\section*{Oscillatory onset of convection in a rotating melt of low Prandtl number}

\subsection*{Model and dimensionless groups}

A melt in a turning crucible is modelled as a horizontally unbounded liquid layer of depth $H$. The layer and its boundaries rotate rigidly at angular velocity $\Omega$ about the vertical $z$ axis, and the bottom is held hotter than the top by $\Delta T$. The kinematic viscosity $\nu$, the thermal diffusivity $\kappa$ and the thermal expansion coefficient $\beta>0$ are constant. The results rest on three premises.

\begin{itemize}
\item The Boussinesq approximation holds, with buoyancy due to the gravitational acceleration $g$. Centrifugal buoyancy is left out, and there is no magnetic field.
\item Both boundaries are flat, impermeable, stress-free and isothermal.
\item Disturbances of the conducting state, which is at rest in the rotating frame, are infinitesimal.
\end{itemize}

Convection sets in at the smallest $\Delta T$ at which a disturbance stops decaying. The onset is called steady if that disturbance has zero frequency, and oscillatory otherwise.

Gravity, expansion and heating enter through the acceleration $g\beta\Delta T$. The five quantities $g\beta\Delta T$, $H$, $\nu$, $\kappa$ and $\Omega$ contain two dimensions, length and time, so by the Buckingham theorem they form three independent groups. We take the Rayleigh, Taylor and Prandtl numbers,
\begin{equation}
\mathrm{Ra}=\frac{g\beta\Delta T H^3}{\nu\kappa},\qquad
\mathrm{Ta}=\frac{4\Omega^2H^4}{\nu^2},\qquad
P=\frac{\nu}{\kappa}.
\end{equation}
The threshold value of $\mathrm{Ra}$ is therefore a function of $\mathrm{Ta}$ and $P$. The number $\mathrm{Ta}^{1/2}$ compares the viscous diffusion time $H^2/\nu$ with the Coriolis time $1/(2\Omega)$, and $P\,\mathrm{Ta}^{1/2}=2\Omega H^2/\kappa$ makes the same comparison for the thermal diffusion time. For small $P$ there is thus a range of rotation rates that are fast on the viscous scale and slow on the thermal scale.

\subsection*{The two thresholds}

Measure length in $H$, time in $H^2/\nu$, velocity in $\nu/H$ and the temperature disturbance $\theta$ in $P\Delta T$. Let $w$ be the vertical velocity and $\zeta$ the vertical vorticity. Taking the curl of the linearised momentum equation once and twice removes the pressure. The vertical components and the heat equation read
\begin{equation}
\begin{aligned}
(\partial_t-\nabla^2)\zeta&=\mathrm{Ta}^{1/2}\,\partial_z w,\\
(\partial_t-\nabla^2)\nabla^2w+\mathrm{Ta}^{1/2}\,\partial_z\zeta&=\mathrm{Ra}\,\nabla_h^2\theta,\\
(P\partial_t-\nabla^2)\theta&=w,
\end{aligned}
\end{equation}
where $\nabla_h^2$ is the horizontal Laplacian. At $z=0$ and $z=1$ the boundary conditions are $w=\partial_z^2w=\partial_z\zeta=\theta=0$.

They are met by $w=W\sin\pi z$, $\theta=\Theta\sin\pi z$ and $\zeta=Z\cos\pi z$, each multiplied by $e^{st}$ and by a horizontal plane wave of wavenumber $a$. With $k^2=a^2+\pi^2$ the amplitudes obey
\begin{equation}\label{eq:amp}
\begin{gathered}
(s+k^2)Z=\pi\,\mathrm{Ta}^{1/2}W,\qquad (Ps+k^2)\Theta=W,\\
k^2(s+k^2)W+\pi\,\mathrm{Ta}^{1/2}Z=\mathrm{Ra}\,a^2\Theta .
\end{gathered}
\end{equation}
The powers of $\pi$ are absorbed by the variables
\begin{equation}
x=\frac{a^2}{\pi^2},\quad u=1+x,\quad \lambda=\frac{s}{\pi^2},\quad
r=\frac{\mathrm{Ra}}{\pi^4},\quad \tau=\frac{\mathrm{Ta}}{\pi^4}.
\end{equation}
Setting the determinant of \eqref{eq:amp} to zero gives the dispersion relation
\begin{equation}\label{eq:disp}
(P\lambda+u)\left[u(\lambda+u)^2+\tau\right]=r\,x\,(\lambda+u).
\end{equation}
This is a cubic, $A_3\lambda^3+A_2\lambda^2+A_1\lambda+A_0=0$, with coefficients
\begin{equation}
\begin{aligned}
A_3&=Pu, & A_1&=(2+P)u^3+P\tau-rx,\\
A_2&=(1+2P)u^2, & A_0&=u\,(u^3+\tau-rx).
\end{aligned}
\end{equation}
Since $A_3$ and $A_2$ are positive, the Routh--Hurwitz criterion says that all three roots decay if and only if $A_0>0$ and $A_2A_1>A_3A_0$. These two conditions are $r<r_s$ and $r<r_o$, where
\begin{equation}\label{eq:neutral}
r_s(x)=\frac{u^3+\tau}{x},\qquad
r_o(x)=2(1+P)\,\frac{u^3+\epsilon^2\tau}{x},\qquad
\epsilon=\frac{P}{1+P}.
\end{equation}
At $r=r_s$ one root is zero, which is the steady threshold. At $r=r_o$ the cubic factors as $(\lambda^2+\hat\omega^2)(A_3\lambda+A_2)$, with $\hat\omega^2=A_0/A_2$, or
\begin{equation}\label{eq:freq}
\hat\omega^2=\frac{x\,(r_s-r_o)}{(1+2P)\,u}=\frac{1-P}{1+P}\,\frac{\tau}{u}-u^2 .
\end{equation}
The frequency is real and nonzero where $r_o<r_s$, so the oscillatory threshold exists at those wavenumbers at which it is the lower one. Because $u>1$, this requires both $P<1$ and $\tau>(1+P)/(1-P)$.

A mode with $n$ half-waves across the depth has $n\pi$ in place of $\pi$ in \eqref{eq:amp} and in $k^2$. At fixed $a$ this raises both threshold Rayleigh numbers, so the mode $n=1$ decides the onset.

\subsection*{One function describes both thresholds}

An unbounded layer admits every wavenumber, so each curve in \eqref{eq:neutral} must be minimised over $x$. Both have the same form, and we define
\begin{equation}
f(\eta)=\min_{x>0}\frac{(1+x)^3+\eta}{x}.
\end{equation}
The minimised thresholds are then
\begin{equation}\label{eq:both}
\mathrm{Ra}_s=\pi^4f(\tau),\qquad
\mathrm{Ra}_o=2(1+P)\,\pi^4f(\epsilon^2\tau),
\end{equation}
and convection starts at the smaller of the two. The oscillatory threshold carries the extra factor $2(1+P)$, but it responds to the reduced Taylor number
\begin{equation}
\mathrm{Ta}_*=\epsilon^2\,\mathrm{Ta}=\left(\frac{2\Omega H^2}{\kappa+\nu}\right)^2 .
\end{equation}
From here on $x$ and $u$ denote values at the minimum, with a subscript $s$ for $\eta=\tau$ and $o$ for $\eta=\epsilon^2\tau$.

The derivative with respect to $x$ vanishes when $3u^2x=u^3+\eta$, which gives
\begin{equation}\label{eq:param}
\eta=u^2(2u-3),\qquad f=3u^2 .
\end{equation}
For $\eta\ge0$ there is one solution with $u>1$. It starts at $u=3/2$ and grows with $\eta$. Putting $u=y+1/2$ turns the first relation into $4y^3-3y=1+2\eta$, and the triple-argument formula for the hyperbolic cosine solves it:
\begin{equation}\label{eq:closed}
u=\frac12+\cosh\left[\frac13\operatorname{arcosh}(1+2\eta)\right].
\end{equation}
Differentiating \eqref{eq:param} gives $df/d\eta=1/x$. The local slope of either threshold on a logarithmic plot against $\mathrm{Ta}$ is therefore
\begin{equation}\label{eq:slope}
\gamma=\frac{d\ln f}{d\ln\eta}=\frac23-\frac{1}{3x}.
\end{equation}
It rises monotonically from $0$ at $x=1/2$ towards $2/3$.

\subsection*{Slow and fast rotation}

\paragraph{Small argument.} Expanding \eqref{eq:param} about $u=3/2$ gives $x=1/2+2\eta/9+O(\eta^2)$. Integrating $df/d\eta=1/x$ then yields
\begin{equation}
f=\frac{27}{4}+2\eta-\frac49\eta^2+O(\eta^3).
\end{equation}
The thresholds with their leading corrections are
\begin{equation}\label{eq:slow}
\begin{aligned}
\mathrm{Ra}_s&\simeq\frac{27\pi^4}{4}+2\,\mathrm{Ta} &&(\mathrm{Ta}\ll\pi^4),\\
\mathrm{Ra}_o&\simeq\frac{27\pi^4}{2}(1+P)+\frac{4P^2}{1+P}\,\mathrm{Ta} &&(\mathrm{Ta}_*\ll\pi^4).
\end{aligned}
\end{equation}
Without rotation the threshold is $27\pi^4/4=657.5$. The oscillatory threshold has a plateau at $2(1+P)$ times this value, and its correction is of order $P^2\mathrm{Ta}$.

\paragraph{Large argument.} Put $q=(\eta/2)^{1/3}$, so that \eqref{eq:param} reads $u^2(2u-3)=2q^3$. Matching descending powers of $q$ gives
\begin{equation}\label{eq:large}
\begin{aligned}
u&=q+\frac12+\frac{1}{4q}+O(q^{-2}),\\
f&=3q^2\left[1+\frac1q+\frac{3}{4q^2}+O(q^{-3})\right].
\end{aligned}
\end{equation}
The two values of $q$ are $q_s=(\mathrm{Ta}/2\pi^4)^{1/3}$ and $q_o=\epsilon^{2/3}q_s$. With the constant $C=3(\pi^2/2)^{2/3}=8.70$, the steady threshold becomes
\begin{equation}\label{eq:fasts}
\mathrm{Ra}_s\simeq C\,\mathrm{Ta}^{2/3}\left(1+\frac{1}{q_s}\right),
\end{equation}
and the oscillatory threshold becomes
\begin{equation}\label{eq:fasto}
\mathrm{Ra}_o\simeq 2C\,\frac{P^{4/3}}{(1+P)^{1/3}}\,\mathrm{Ta}^{2/3}\left(1+\frac{1}{q_o}\right),
\qquad 2C=17.4.
\end{equation}
We call the expression without its last bracket the power law, $\mathrm{Ra}_o^\infty$. Its condition is $q_o\gg1$, that is,
\begin{equation}\label{eq:cond}
\left[\frac{P^2\,\mathrm{Ta}}{2\pi^4(1+P)^2}\right]^{1/3}\gg1 .
\end{equation}
To leading order $x=q$, so the wavenumbers are $a_s\simeq(\pi^2\mathrm{Ta}/2)^{1/6}$ and $a_o\simeq\epsilon^{1/3}a_s$. Both patterns narrow as $\Omega^{-1/3}$, and the oscillatory cells are wider by the factor $\epsilon^{-1/3}$.

\paragraph{The knee.} The two leading forms of $f$, namely $27/4$ and $3q^2$, meet at $\eta=27/4$. On the oscillatory branch this knee lies at
\begin{equation}\label{eq:knee}
\mathrm{Ta}_k=\frac{27\pi^4}{4}\,\frac{(1+P)^2}{P^2}.
\end{equation}
There \eqref{eq:closed} gives a threshold 2.15 times as high as either leading form.

The distance from the power law follows for any $\eta>0$ from \eqref{eq:param}, which can be rearranged as
\begin{equation}
\frac{f}{3q^2}=\left(1-\frac{3}{2u}\right)^{-2/3}.
\end{equation}
The right side exceeds one, so the power law is a lower bound. The threshold exceeds it by a chosen fraction $\delta$ when
\begin{equation}\label{eq:delta}
u=\frac{3/2}{1-(1+\delta)^{-3/2}},\qquad \mathrm{Ta}_*=\pi^4u^2(2u-3).
\end{equation}
An excess of $\delta=0.1$ corresponds to $\mathrm{Ta}_*=2.41 \times 10^{5}$, and $\delta=0.01$ to $\mathrm{Ta}_*=1.99 \times 10^{8}$. Both lie far beyond the knee, because the correction $1/q_o$ decays as the inverse cube root of $\mathrm{Ta}_*$.

\subsection*{Small Prandtl number: a wave driven by buoyancy}

Without heating, $r=0$, the roots of \eqref{eq:disp} are $\lambda=-u/P$ and $\lambda=-u\pm i(\tau/u)^{1/2}$. The first describes thermal relaxation. The other two are inertial waves, damped by viscosity, whose dimensional angular frequency is $2\Omega/u^{1/2}$.

To follow such a wave under heating, let $P\to0$ at fixed $r$, fixed wavenumber and fixed $b=P(\tau/u)^{1/2}$. The ratio $b/u$ is the wave frequency divided by the thermal relaxation rate. Insert $\lambda=ib/P+\sigma$ in \eqref{eq:disp}. The terms of order $P^{-2}$ cancel, and those of order $P^{-1}$ give
\begin{equation}
\sigma=-u+\frac{rx}{2u(u+ib)},\qquad
\operatorname{Re}\sigma=-u+\frac{rx}{2u^2}\cos^2\varphi ,
\end{equation}
where $\tan\varphi=b/u$. By \eqref{eq:amp}, $\varphi$ is the phase by which the temperature lags behind the vertical velocity. The growth rate is thus viscous damping plus a buoyant drive that the lag weakens. It vanishes at $r=2(u^3+P^2\tau)/x$, in agreement with \eqref{eq:neutral}.

In this limit rotation affects the growth rate through the lag alone. On the plateau the temperature relaxes much faster than the wave oscillates, the lag is small, and the threshold hardly depends on $\Omega$. Beyond the knee the preferred cells narrow, which lowers the wave frequency and speeds up thermal relaxation. At the preferred wavenumber \eqref{eq:param} gives $\tan^2\varphi=2-3/u$, so the lag stays below $\arctan\sqrt2$ however fast the layer turns.

The order of the limits matters. At fixed $\mathrm{Ta}$, letting $P\to0$ takes $\mathrm{Ra}_o$ to $27\pi^4/2=1315$ by \eqref{eq:slow}. The power law tends to zero in the same limit, in which its condition \eqref{eq:cond} is violated.

\subsection*{Where oscillations take over}

Consider the ratio $\rho=\mathrm{Ra}_o/\mathrm{Ra}_s$, which equals $2(1+P)$ at $\mathrm{Ta}=0$. Its logarithmic slope against $\mathrm{Ta}$ is $\gamma_o-\gamma_s$. This is negative, because $\epsilon<1$ makes $x_o<x_s$. The ratio therefore falls monotonically, and \eqref{eq:fasts} and \eqref{eq:fasto} give its approach to the limit:
\begin{equation}\label{eq:ratio}
\rho\simeq\rho_\infty\left(1+\frac1{q_o}-\frac1{q_s}\right),\qquad
\rho_\infty=\left(\frac{8P^4}{1+P}\right)^{1/3}.
\end{equation}
The thresholds cross once if $\rho_\infty<1$, and do not cross otherwise. Since $\rho_\infty$ increases with $P$, the dividing Prandtl number is the positive root of
\begin{equation}
8P_c^4=1+P_c,\qquad P_c=0.6766.
\end{equation}
For $P\ge P_c$ the onset is steady at every rotation rate, and the critical Rayleigh number $\mathrm{Ra}_s$ does not depend on $P$. For small $P$ the limiting ratio is $\rho_\infty\simeq2P^{4/3}(1-P/3)$, so fast rotation puts the oscillatory threshold far below the steady one.

To locate the crossing for $P<P_c$, define $m=[2(1+P)]^{1/2}$. By \eqref{eq:both} and \eqref{eq:param}, equal thresholds mean $u_s=m\,u_o$. The two minimum conditions are
\begin{equation}
\tau=m^2u_o^2(2mu_o-3),\qquad \epsilon^2\tau=u_o^2(2u_o-3).
\end{equation}
Their quotient is linear in $u_o$ after clearing the denominator, and its solution is
\begin{equation}
u_o=\frac32\,\frac{1-\epsilon^2m^2}{1-\epsilon^2m^3}.
\end{equation}
Substituting back gives the crossover Taylor number,
\begin{equation}\label{eq:cross}
\mathrm{Ta}_\times=\frac{27\pi^4}{4}\,
\frac{m^2(m-1)(1-\epsilon^2m^2)^2}{(1-\epsilon^2m^3)^3}.
\end{equation}
The onset is oscillatory for $\mathrm{Ta}>\mathrm{Ta}_\times$. Because $u_s=m\,u_o$ with $m>1$, the preferred wavenumber jumps downward at the crossing.

For small $P$ the terms in $\epsilon^2$ are of second order, and expanding $m$ gives
\begin{equation}\label{eq:crosssmall}
\mathrm{Ta}_\times\simeq\frac{27\pi^4}{2}(\sqrt2-1)\left[1+\left(2+\frac{\sqrt2}{2}\right)P\right].
\end{equation}
The factor before the square bracket is 544.7. At the other end, $\epsilon^2m^3=\rho_\infty^{3/2}$ tends to one as $P\to P_c$. Linearising the denominator of \eqref{eq:cross} about $P_c$, where $m=m_c$ and $\epsilon^2m^2=1/m_c$, gives
\begin{equation}
\mathrm{Ta}_\times\simeq\frac{27\pi^4}{4}\left[\frac{m_c-1}{D\,(P_c-P)}\right]^3
=\frac{20.1}{(P_c-P)^3},
\end{equation}
with $D=2/P_c-1/[2(1+P_c)]$.

A melt of small $P$ therefore passes through three regimes as the rotation rate rises.
\begin{enumerate}
\item Below $\mathrm{Ta}_\times$ the onset is steady, and the threshold climbs to about twice its value without rotation.
\item Between $\mathrm{Ta}_\times$ and $\mathrm{Ta}_k$ the onset is oscillatory, and the threshold stays on the plateau \eqref{eq:slow} as long as $\mathrm{Ta}\ll\mathrm{Ta}_k$.
\item Far above $\mathrm{Ta}_k$ the onset is oscillatory and follows \eqref{eq:fasto}.
\end{enumerate}
The middle regime spans a factor $\mathrm{Ta}_k/\mathrm{Ta}_\times\simeq(\sqrt2+1)/(2P^2)$ in Taylor number, so it widens as $P$ falls.

\subsection*{Frequency at onset}

The angular frequency in the rotating frame is $\omega=\pi^2\nu\hat\omega/H^2$. Equation \eqref{eq:freq} then gives
\begin{equation}\label{eq:omega}
\left(\frac{\omega}{2\Omega}\right)^2=\frac{1-P}{(1+P)\,u_o}-\frac{u_o^2}{\tau}.
\end{equation}
The right side is less than $1/u_o$, so the oscillation is slower than the free inertial wave of the same wavenumber.

Well inside the middle regime, for $\mathrm{Ta}_\times\ll\mathrm{Ta}\ll\mathrm{Ta}_k$, the quantities $P$, $1/\tau$ and $\epsilon^2\tau$ are all small. Insert $u_o\simeq3/2+2\epsilon^2\tau/9$ to obtain
\begin{equation}
\left(\frac{\omega}{2\Omega}\right)^2\simeq\frac23\left(1-2P-\frac{27}{8\tau}-\frac{4\epsilon^2\tau}{27}\right).
\end{equation}
To leading order the frequency in this range is proportional to the rotation rate, $\omega\simeq1.63\,\Omega$.

For fast rotation, eliminate $\tau$ from \eqref{eq:omega} with \eqref{eq:param} and then use \eqref{eq:large}:
\begin{equation}\label{eq:omegafast}
\begin{aligned}
\omega&=\frac{\pi^2\kappa}{H^2}\sqrt{u_o\left[(2-3P^2)x_o-1\right]}\\
&\simeq\frac{\pi^2\kappa}{H^2}\,q_o\sqrt{2-3P^2}\left[1-\frac{1}{2(2-3P^2)\,q_o}\right].
\end{aligned}
\end{equation}
The factor $\pi^2\kappa q_o/H^2$ is, to leading order, the rate of heat diffusion across a cell. The frequency now grows as $\Omega^{2/3}$, so $\omega/\Omega$ falls as $\Omega^{-1/3}$.

\subsection*{Scaling of the critical temperature difference}

Multiplying the two power laws by $\nu\kappa/(g\beta H^3)$ gives the fast-rotation thresholds in dimensional form,
\begin{equation}
\Delta T_s\simeq\frac{C\,\kappa\,(2\Omega)^{4/3}}{g\beta\,(\nu H)^{1/3}},\qquad
\Delta T_o\simeq\frac{2C\,\nu\,(2\Omega)^{4/3}}{g\beta\,[(\kappa+\nu)H]^{1/3}} .
\end{equation}
For small $P$ the two diffusivities exchange roles between these expressions. A higher viscosity lowers the steady threshold and raises the oscillatory one.

At any rotation rate, \eqref{eq:both} gives $\Delta T_o\propto\nu(\kappa+\nu)H^{-3}f(\mathrm{Ta}_*/\pi^4)$. Logarithmic differentiation with \eqref{eq:slope} yields the local exponents
\begin{equation}\label{eq:sens}
\begin{aligned}
\frac{\partial\ln\Delta T_o}{\partial\ln\Omega}&=2\gamma_o, &
\frac{\partial\ln\Delta T_o}{\partial\ln\nu}&=1+\epsilon(1-2\gamma_o),\\
\frac{\partial\ln\Delta T_o}{\partial\ln H}&=4\gamma_o-3, &
\frac{\partial\ln\Delta T_o}{\partial\ln\kappa}&=(1-\epsilon)(1-2\gamma_o).
\end{aligned}
\end{equation}
The depth exponent moves from $-3$ on the plateau to $-1/3$ at fast rotation. The exponent of $\kappa$ changes sign at $\gamma_o=1/2$, where $x_o=2$ and $\mathrm{Ta}_*=27\pi^4$. Beyond that point a higher thermal diffusivity lowers $\Delta T_o$.

\subsection*{Numbers for a model melt}

Take a model semiconductor melt with the assumed parameters $\nu=0.3$ mm$^2$/s, $\kappa=12$ mm$^2$/s and $\beta=1 \times 10^{-4}$ K$^{-1}$, so that $P=0.025$. All numbers in this section belong to this model.

Equation \eqref{eq:cross} puts the change to oscillatory onset at $\mathrm{Ta}_\times=583.6$, and the expansion \eqref{eq:crosssmall} gives 581.6. The knee \eqref{eq:knee} lies at $\mathrm{Ta}_k=1.11 \times 10^{6}$, and the limiting ratio of the thresholds is $\rho_\infty=0.0145$. The table follows from \eqref{eq:both}, \eqref{eq:closed} and \eqref{eq:omega}. In its first row $\tau<(1+P)/(1-P)$, so no neutral oscillation exists.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\mathrm{Ta}$ & $\mathrm{Ra}_s$ & $\mathrm{Ra}_o$ & $\mathrm{Ra}_o^\infty$ & $a_o$ & $\omega/2\Omega$\\
\hline
$100$ & $826$ & -- & -- & -- & --\\
$1 \times 10^{4}$ & $5380$ & $1370$ & $58.5$ & $2.25$ & $0.779$\\
$1 \times 10^{6}$ & $9.22 \times 10^{4}$ & $2790$ & $1260$ & $3.38$ & $0.664$\\
$1 \times 10^{8}$ & $1.90 \times 10^{6}$ & $3.17 \times 10^{4}$ & $2.72 \times 10^{4}$ & $7.87$ & $0.362$\\
$1 \times 10^{10}$ & $4.05 \times 10^{7}$ & $6.04 \times 10^{5}$ & $5.85 \times 10^{5}$ & $17.4$ & $0.173$\\
$1 \times 10^{12}$ & $8.70 \times 10^{8}$ & $1.27 \times 10^{7}$ & $1.26 \times 10^{7}$ & $37.8$ & $0.0808$\\
\hline
\end{tabular}
\end{center}

The second row lies on the plateau, and the third lies near the knee. In the third row $P^2\mathrm{Ta}=625$, yet $q_o=1.45$, and the threshold is 2.21 times the power law. A large value of $P^2\mathrm{Ta}$ must therefore be judged against the full condition \eqref{eq:cond}.

Compared with the steady threshold $\mathrm{Ra}_s$, the oscillatory threshold $\mathrm{Ra}_o$ starts to rise much later, as the plot of \eqref{eq:both} against $\mathrm{Ta}$ at $P=0.025$ shows. Below $\mathrm{Ta}_\times$ the onset is steady, and the curve for $\mathrm{Ra}_o$ is continued formally where no neutral oscillation exists. Above $\mathrm{Ta}_\times$ the oscillatory threshold is the lower one: it stays near its plateau value of 1350, bends upward around the knee $\mathrm{Ta}_k$, and only slowly approaches the power law $\mathrm{Ra}_o^\infty$ from above.

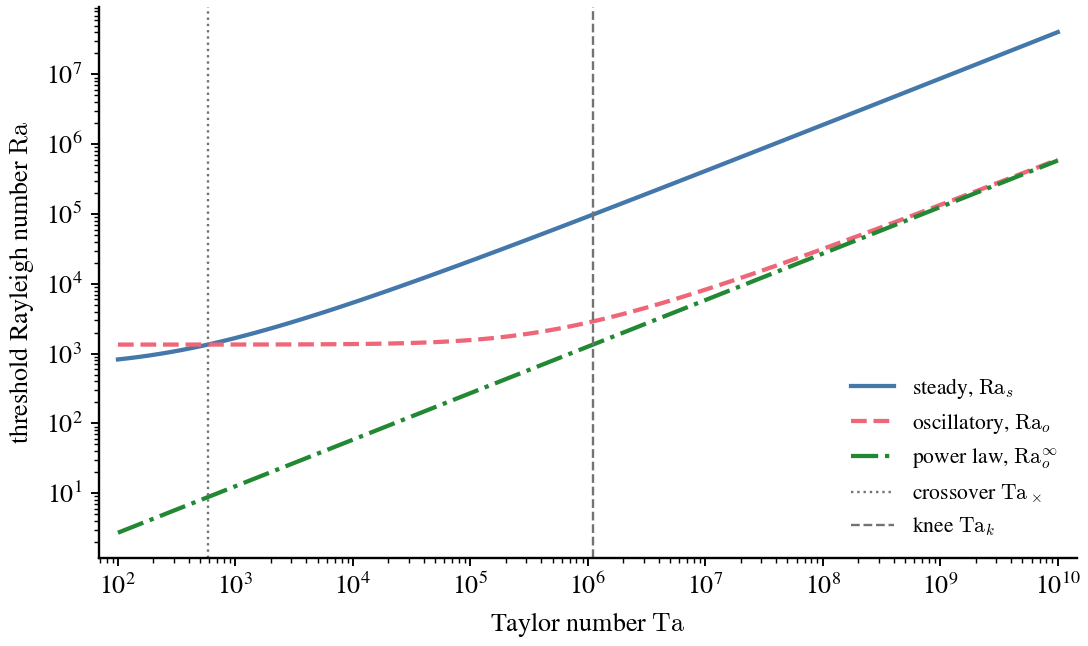

Now let the depth be $H=10$ cm, with $g=9.81$ m/s$^2$. The onset turns oscillatory at $\Omega=3.62 \times 10^{-4}$ rad/s and reaches the knee at $0.0158$ rad/s. By \eqref{eq:delta}, the excess over the power law drops to $\delta=0.1$ at $0.302$ rad/s.

At an operating point of $\Omega=0.5$ rad/s, or one turn in 12.6 s, the groups are $\mathrm{Ta}=1.11 \times 10^{9}$ and $q_o=15.0$. The oscillatory threshold is $\mathrm{Ra}_o=1.45 \times 10^{5}$. The power law gives $1.35 \times 10^{5}$, and including the correction $1/q_o$ gives $1.44 \times 10^{5}$. The steady threshold is $\mathrm{Ra}_s=9.38 \times 10^{6}$, higher than $\mathrm{Ra}_o$ by a factor of 64.8.

In dimensional terms, convection starts at $\Delta T_o=0.531$ K, whereas $\Delta T_s=34.4$ K. The oscillation has a period $2\pi/\omega=25.4$ s and a horizontal wavelength $2\pi H/a_o=5.24$ cm, against 1.50 cm for the steady mode. The local exponents \eqref{eq:sens} are $1.29$ for rotation rate, $-0.425$ for depth, $0.993$ for viscosity and $-0.280$ for thermal diffusivity.

Finally, suppose that a difference $\Delta T=2$ K is imposed, which gives $\mathrm{Ra}=5.45 \times 10^{5}$. This lies between the two thresholds at the operating point, so the layer is unstable. Inverting \eqref{eq:both} with \eqref{eq:param} gives the rotation rate above which it is stable:
\begin{equation}
\Omega_o=\frac{\pi^2(\kappa+\nu)}{2H^2}\,u_o\sqrt{2u_o-3},\qquad
u_o=\left[\frac{\mathrm{Ra}}{6\pi^4(1+P)}\right]^{1/2}.
\end{equation}
The result is $\Omega_o=1.39$ rad/s. The same inversion of the steady threshold, with $\nu$ in place of $\kappa+\nu$ and $u_s=(\mathrm{Ra}/3\pi^4)^{1/2}$ in place of $u_o$, gives $0.0584$ rad/s. Suppressing the oscillations thus takes a rotation 23.7 times as fast as the steady criterion indicates. By \eqref{eq:fasts} and \eqref{eq:fasto}, this factor tends to $\rho_\infty^{-3/4}=23.9$ at large Rayleigh number.